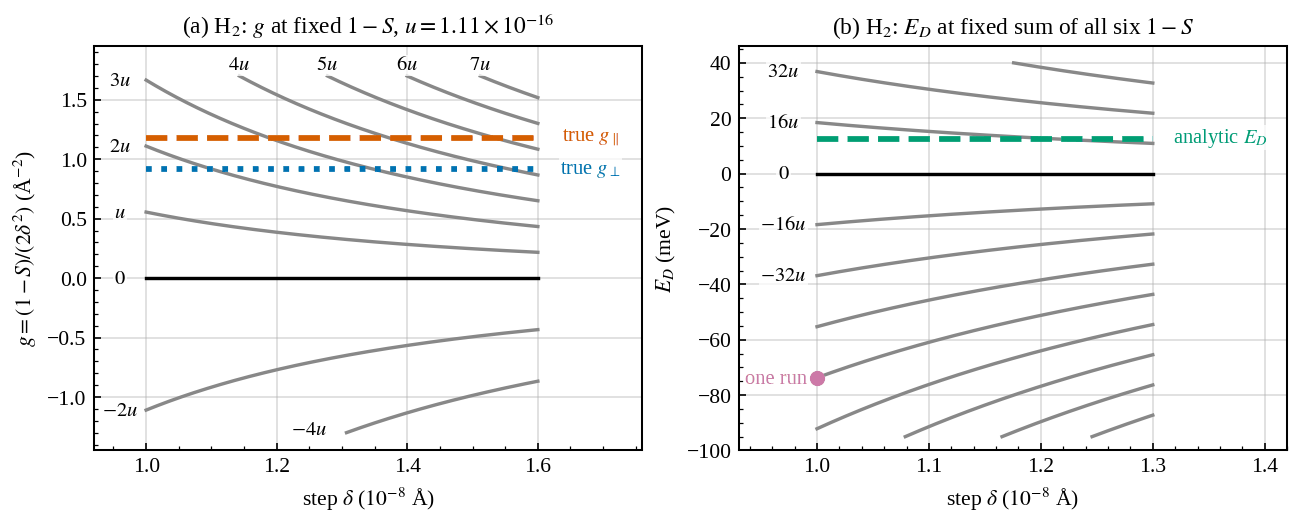

When a nucleus moves, the electronic wavefunction changes with it, and this change costs a small kinetic energy. For one nuclear coordinate $X$, the cost is set by $g=\langle\Phi'|\Phi'\rangle$, where $\Phi$ is the normalized electronic state and the prime means $\partial/\partial X$. Summing over the six nuclear coordinates of H$_2$ gives the diagonal Born–Oppenheimer correction, $E_D=\sum \hbar^2 g/(2M)$, with $M$ the proton mass. It is a sum of squares, so it cannot be negative. Yet most of panel (b) lies below zero, and so does the pink point, a computed result.

**From a derivative to an overlap.** Calculate $\Phi$ with the nucleus displaced by $+\delta$ and by $-\delta$, and let $S$ be the overlap of the two states. Their difference is about $2\delta\,\Phi'$, with squared norm $4\delta^2 g$. For normalized real states the same squared norm is $2-2S$. Hence

$$g\approx\frac{1-S}{2\delta^2}.$$

The horizontal lines in panel (a) are the correct values for motion along the bond and perpendicular to it, from Hartree–Fock calculations at 0.74 Å with much larger steps. Since they are constant, the true $1-S$ must shrink as $\delta^2$. At the steps drawn here, it is only a few $10^{-16}$.

**From an overlap to a set of curves.** A double-precision number just below 1 can change only in units of $u=2^{-53}$. The computed $1-S$ is therefore a whole multiple of $u$, and each multiple gives one curve falling as $1/\delta^2$. Only points on these curves can be reached. Follow the orange line to the right: it cuts one curve after another as the true deficit grows through successive multiples of $u$.

Below zero the curves are sparser, and there is none for $-u$. These values need $S>1$, and above 1 the spacing of double-precision numbers doubles. Exactly normalized states cannot have such an overlap; small numerical errors can produce one.

**How much harm does the spacing do?** At the left edge of panel (a), find the curve nearest to each horizontal line. It is the same curve for both, so even a perfectly rounded $S$ would erase the difference between the two directions. The energy would suffer less. Six such deficits add up to three quarters of $16u$, which in panel (b) means about 14 meV, some 10% above the green line.

The pink point is much further off. The final rounding of $S$ cannot explain it; errors must have built up in the arithmetic leading to $S$.

**Estimating the hidden error.** Panel (b) shows how large they were. Its curves are drawn for every sixteenth multiple of $u$ in the summed deficit; sums in between are possible too.

1. At the left edge, the green line lies about two thirds of the way from 0 to the $16u$ curve, so the true sum is about $11u$.
2. Count the curves from zero down to the pink point, at $16u$ each, to get the computed sum.
3. Add the two distances and divide by six.

The result is an average error of 12 to 13$u$ per overlap, or about $1.4\times10^{-15}$. That would be negligible in almost any other use of $S$. Here it is several times larger than the quantity being sought.

**Estimating a usable step.** If the error in $S$ stays about the same as $\delta$ increases, the energy error falls as $1/\delta^2$, just as the curves do. Take the vertical distance from the pink point to the green line and divide it by 1% of the green line's height. The ratio is close to 700, and its square root is about 26. A step near $3\times10^{-7}$ Å, far beyond the right edge of the plot, should thus bring the rounding error down to about 1%.

This is an order of magnitude, because the pink point is a single sample: repeating the calculation with another solver or machine changes both the size and the sign of the result. There is ample room for a more cautious choice. The error from the finite step itself, which grows as $\delta^2$, is still only about 0.05% at 0.01 Å.